\section*{Tunnelling through a barrier collapsed by a segregated dopant sheet}

\subsection*{Question}

I am working on a metal contact to n-type germanium. After release of the Fermi-level pinning the barrier is 0.3 eV high, and an ionised arsenic sheet of 10¹³ cm$^{-2}$ lies just below the interface. I was told that such a sheet, placed at the depth
\begin{equation}
a=\frac{\varepsilon\phi_B}{q^2 n_s},
\end{equation}
brings the conduction-band edge down to the Fermi level, and that the WKB transmission at that level is
\begin{equation}
D=\exp\!\left[-\frac{4\,\varepsilon\sqrt{2m}\,\phi_B^{3/2}}{3\hbar q^2 n_s}\right].
\end{equation}
Can this be derived in two independent ways? I would like to see every step, and to know what each derivation takes for granted. I am also unsure what ``transmission'' means here, since an electron at the band edge has no speed left once it has crossed the barrier.

\subsection*{Answer}

Both formulas follow from a triangular barrier. The quantity $D$ is the exponential penetration factor. The ratio of transmitted to incident flux contains $D$ multiplied by a prefactor, and that prefactor carries the exit speed you are worried about. The first derivation below uses Gauss's law and a WKB wave. The second uses the first moment of the charge and solves the Schr\"odinger equation in Airy functions, without a WKB step.

\subsubsection*{Conventions}

The metal fills $x<0$ and the semiconductor $x>0$. Energies are measured from the Fermi level, at zero bias. $V(x)$ is the conduction-band edge, with $V(0)=\phi_B$. The barrier $\phi_B$ is an energy, $q>0$ is the elementary charge, $\varepsilon$ is the absolute permittivity, and $m$ is the effective mass for motion along $x$. The electron has no kinetic energy parallel to the interface.

The sheet carries the positive charge $qn_s$ per area at $x=a$. There is no other net charge in the semiconductor. Beyond the sheet the field vanishes and the band edge lies at the Fermi level, so $V=0$ for $x>a$. The countercharge $-qn_s$ per area sits on the metal surface.

\subsubsection*{Derivation 1: Gauss's law and a WKB wave}

\textbf{The barrier.} Take a box of unit cross-section with one face beyond the sheet and the other at some $x$ between $0$ and $a$. No flux leaves through the far face, because the field is zero there. All the flux of the enclosed charge leaves through the near face, so the field there points towards the metal and has magnitude
\begin{equation}
\mathcal{E}=\frac{qn_s}{\varepsilon}.
\end{equation}
The force on an electron is opposite to the field and pushes it into the semiconductor. Its potential energy therefore falls with $x$ at the rate $q\mathcal{E}$:
\begin{equation}
V(x)=\phi_B-\frac{q^2n_s}{\varepsilon}\,x ,\qquad 0<x<a .
\end{equation}
Setting $V(a)=0$ gives the depth of the sheet,
\begin{equation}
a=\frac{\varepsilon\phi_B}{q^2n_s},\qquad V(x)=\phi_B\left(1-\frac{x}{a}\right).
\label{eq:triangle}
\end{equation}

\textbf{The wave.} At the Fermi level the total energy is zero, and the Schr\"odinger equation reads
\begin{equation}
\frac{\hbar^2}{2m}\,\psi''=V(x)\,\psi .
\end{equation}
Write $\psi=e^{-W(x)/\hbar}$. Differentiating twice turns the equation into
\begin{equation}
\frac{W'^2-\hbar W''}{2m}=V(x) .
\end{equation}
The WKB step drops $\hbar W''$ against $W'^2$. The wave that decays away from the metal then has
\begin{equation}
W'=\sqrt{2m\phi_B}\left(1-\frac{x}{a}\right)^{1/2}.
\label{eq:wprime}
\end{equation}

\textbf{The exponent.} The penetration factor is the squared ratio of this exponential wave at $x=a$ to its value at $x=0$. So $D=e^{-S}$ with
\begin{equation}
S=\frac{2}{\hbar}\int_0^a W'\,dx
=\frac{2a\sqrt{2m\phi_B}}{\hbar}\int_0^1\sqrt{1-s}\;ds
=\frac{4a\sqrt{2m\phi_B}}{3\hbar}.
\label{eq:S}
\end{equation}
The substitution was $s=x/a$, and the last integral equals $2/3$. Inserting $a$ from \eqref{eq:triangle} gives
\begin{equation}
D=\exp\!\left[-\frac{4\,\varepsilon\sqrt{2m}\,\phi_B^{3/2}}{3\hbar q^2n_s}\right].
\label{eq:D}
\end{equation}
One factor $\phi_B$ comes from the width of the barrier and the remaining $\phi_B^{1/2}$ from the decay rate at the metal.

\textbf{The dropped term.} From \eqref{eq:wprime} and \eqref{eq:S},
\begin{equation}
\frac{\hbar|W''|}{W'^2}=\frac{2}{3S}\left(1-\frac{x}{a}\right)^{-3/2}.
\end{equation}
This ratio grows towards the sheet and reaches one where $(1-x/a)^{3/2}=2/(3S)$, provided $S>2/3$. The strip between that point and the sheet contributes $S(1-x/a)^{3/2}=2/3$ to the exponent, whatever the value of $S$. The part of $S$ that comes from the region where the step is unjustified is thus the fraction $2/(3S)$, which tends to zero for large $S$.

\subsubsection*{Derivation 2: charge moment and Airy functions}

\textbf{The barrier.} Poisson's equation for the electron's potential energy is
\begin{equation}
V''(x)=\frac{q^2n_s}{\varepsilon}\,\delta(x-a).
\end{equation}
Multiply by $x$ and integrate from $0$ to a point $b>a$. Integration by parts gives
\begin{equation}
\int_0^b xV''\,dx=\bigl[xV'-V\bigr]_0^b=V(0)=\phi_B ,
\label{eq:moment}
\end{equation}
because $V$ and $V'$ both vanish at $b$. The left side is $q^2n_sa/\varepsilon$, which fixes $a=\varepsilon\phi_B/(q^2n_s)$ without calculating the field. Between the metal and the sheet $V''=0$, so $V$ is the straight line from $\phi_B$ to $0$.

\textbf{The equation in scaled form.} Measure the distance back from the sheet in units of
\begin{equation}
\ell=\left(\frac{\hbar^2a}{2m\phi_B}\right)^{1/3},\qquad
z=\frac{a-x}{\ell},\qquad z_0=\frac{a}{\ell}.
\end{equation}
At the Fermi level the Schr\"odinger equation in the barrier becomes the Airy equation,
\begin{equation}
\frac{d^2\psi}{dz^2}=z\,\psi ,\qquad 0<z<z_0 .
\end{equation}

\textbf{The semiconductor side.} Let the electron leave with a small wave number $k$, as $t\,e^{ik(x-a)}$ for $x>a$. Its energy lies $\hbar^2k^2/2m$ above the flat band edge, which changes the barrier equation in second order in $k$. Its slope at the sheet is $ikt$, which is of first order. In the limit $k\to0$ the wave in the barrier is therefore $\psi=t\,u(z)$ with $u(0)=1$ and $u'(0)=0$. The solution is
\begin{equation}
u(z)=\frac{1}{2}\;\frac{\sqrt3\,\mathrm{Ai}(z)+\mathrm{Bi}(z)}{\mathrm{Bi}(0)} ,
\label{eq:u}
\end{equation}
since $\sqrt3\,\mathrm{Ai}(0)=\mathrm{Bi}(0)$ and $\sqrt3\,\mathrm{Ai}'(0)=-\mathrm{Bi}'(0)$.

\textbf{The metal side.} Let the metal carry an incident wave of unit amplitude and a reflected wave of amplitude $r$, both with speed $v_M$. Continuity of $\psi$ and of $\psi'$ divided by the local mass gives
\begin{equation}
1+r=t\,u(z_0),\qquad 1-r=i g\,t\,u'(z_0),\qquad g=\frac{\hbar}{m v_M\ell}.
\end{equation}
Here $u'$ is the derivative with respect to $z$, and the sign follows from $d/dx=-\ell^{-1}d/dz$. Adding the two equations eliminates $r$:
\begin{equation}
|t|^2=\frac{4}{u(z_0)^2+g^2u'(z_0)^2}.
\end{equation}
The flux transmission is $T=(v_s/v_M)|t|^2$, where $v_s=\hbar k/m$ is the exit speed. To leading order in $k$,
\begin{equation}
T=\frac{v_s}{v_M}\,\frac{4}{u(z_0)^2+g^2u'(z_0)^2}.
\label{eq:T}
\end{equation}

\textbf{The exponent.} For large $z$ the function $\mathrm{Ai}$ decays and $\mathrm{Bi}(z)\to\pi^{-1/2}z^{-1/4}\exp(\tfrac23z^{3/2})$. Hence
\begin{equation}
u(z_0)^2\to\frac{\exp\!\left(\tfrac43z_0^{3/2}\right)}{4\pi\,\mathrm{Bi}(0)^2\,z_0^{1/2}},\qquad
u'(z_0)\to z_0^{1/2}\,u(z_0),
\end{equation}
and \eqref{eq:T} becomes
\begin{equation}
T\to\frac{v_s}{v_M}\;\frac{4^2\pi\,\mathrm{Bi}(0)^2\,z_0^{1/2}}{1+g^2z_0}\;
\exp\!\left(-\tfrac43z_0^{3/2}\right).
\label{eq:Tasym}
\end{equation}
The definition of $\ell$ gives $z_0^{3/2}=a\sqrt{2m\phi_B}/\hbar$. The exponent is therefore
\begin{equation}
\frac43z_0^{3/2}=\frac{4a\sqrt{2m\phi_B}}{3\hbar}
=\frac{4\,\varepsilon\sqrt{2m}\,\phi_B^{3/2}}{3\hbar q^2n_s},
\end{equation}
which is the exponent of \eqref{eq:D}.

To see that the prefactor does not alter it, hold $\phi_B$, $m$, $v_M$ and $v_s/v_M$ fixed and let $n_s$ decrease, with the sheet kept at its matched depth $a$. Then $g^2z_0=2\phi_B/(mv_M^2)$ stays constant and the prefactor grows as $z_0^{1/2}$. Its logarithm grows as $\ln a$, while the exponent grows as $a$. So $-\ln(Tv_M/v_s)$ divided by $S$ tends to one.

This also settles your question about the speed. Exactly at the band edge $v_s=0$ and the transmitted flux vanishes, whereas $D$ stays finite. Dividing $T$ by $v_s/v_M$ leaves a finite quantity whose exponential part is $D$.

\subsubsection*{Numbers for your contact}

For the permittivity I take the static dielectric constant of germanium, 16.2, a compiled value (Ioffe Institute). For the tunnelling mass I assume 0.1 free-electron masses, so the results that contain $m$ belong to this model and not to germanium as such.

\begin{itemize}
\item The matched depth is $a=$ 2.69 nm.
\item The exponent is $S=$ 3.18, and the penetration factor is $D=$ 0.0417.
\item The fraction $2/(3S)$ of the exponent that comes from the strip next to the sheet is 0.21.
\item The scaled barrier width is $z_0=$ 1.78. Solution \eqref{eq:u} then gives the density ratio $|\psi(a)|^2/|\psi(0)|^2=1/u(z_0)^2=$ 0.218.
\end{itemize}

The last value is larger than $D$. For this barrier the prefactor matters, and $D$ alone should not be read as a density ratio or as a flux ratio.

The penetration factor $D$ is compared with the density ratio $1/u(z_0)^2$ from the Airy solution as the sheet density $n_s$ varies, with the sheet always at its matched depth $a$. The barrier stays at 0.3 eV, the dielectric constant at 16.2 and the tunnelling mass at 0.1 free-electron masses. Both quantities rise with $n_s$, and $D$ lies below the density ratio throughout, by a factor that shrinks as the barrier gets thinner.

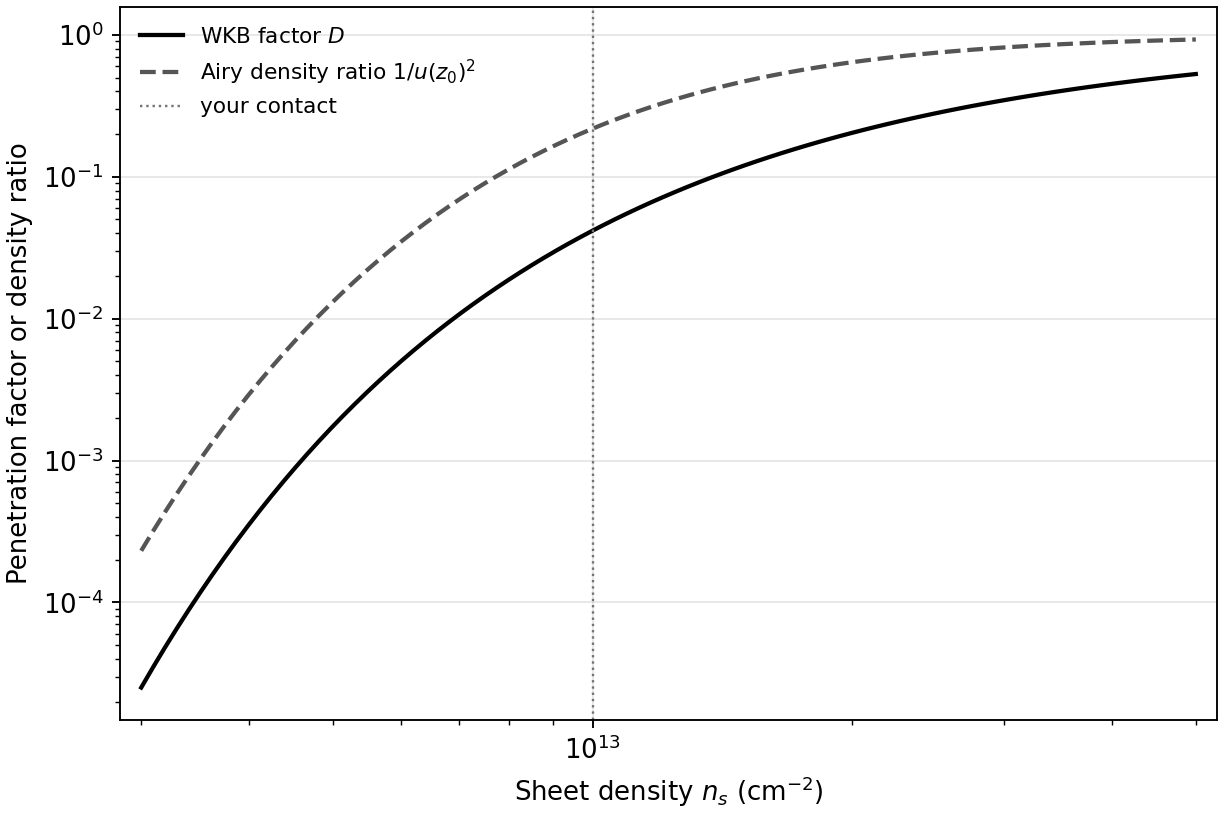

The formula can be turned round to find the sheet density for a chosen penetration factor:
\begin{equation}
n_s=\frac{4\,\varepsilon\sqrt{2m}\,\phi_B^{3/2}}{3\hbar q^2\ln(1/D)} .
\end{equation}
For $D=$ 0.1 the model needs 1.38 × 10¹³ cm$^{-2}$ at a depth of 1.95 nm. The depth must change with the density. Doubling $n_s$ at the matched depth halves both $a$ and $S$, so $D$ becomes its own square root.

If the sheet sits at a depth $d<a$ instead, the slope is still $q^2n_s/\varepsilon$, but the band edge has fallen only to $\phi_B(1-d/a)$ when it reaches the sheet. With no further charge it stays at that height, and \eqref{eq:D} does not apply.

\subsubsection*{What each route assumes}

\textbf{Both routes} assume the following.
\begin{itemize}
\item The donors are fully ionised and act as a uniform plane of charge. The permittivity is constant up to the metal.
\item The band edge beyond the sheet is flat and lies at the Fermi level. The charge of electrons that penetrate the barrier is left out, as is the image force on the tunnelling electron.
\item One parabolic band with a constant mass $m$ describes the motion along $x$, and the parallel kinetic energy is zero.
\item No background charge lies between metal and sheet. If a uniform net donor density $N$ is present there, \eqref{eq:moment} gives
\begin{equation}
V(0)-V(a)=\frac{q^2}{\varepsilon}\left(n_sa+\frac{Na^2}{2}\right).
\end{equation}
At fixed $a$ the drop grows by the fraction $Na/(2n_s)$. For an assumed $N$ of 5 × 10¹⁸ cm$^{-3}$ this fraction is 6.7 per cent.
\end{itemize}

\textbf{Derivation 1} assumes in addition that $\hbar|W''|$ is small against $W'^2$. This fails next to the sheet, so the result is the leading exponent for $S\gg1$. The route needs no model of the metal and supplies no prefactor.

\textbf{Derivation 2} makes no slow-variation assumption: \eqref{eq:T} holds for any barrier width in the limit of small $k$. It needs a straight band edge, because the Airy equation depends on it, and it needs a metal described by a plane wave of speed $v_M$ with the stated matching conditions. Large $z_0$ enters at the end, where the exponential is separated from the prefactor. Since $S=\tfrac43z_0^{3/2}$, this is the same limit as $S\gg1$ in the first derivation.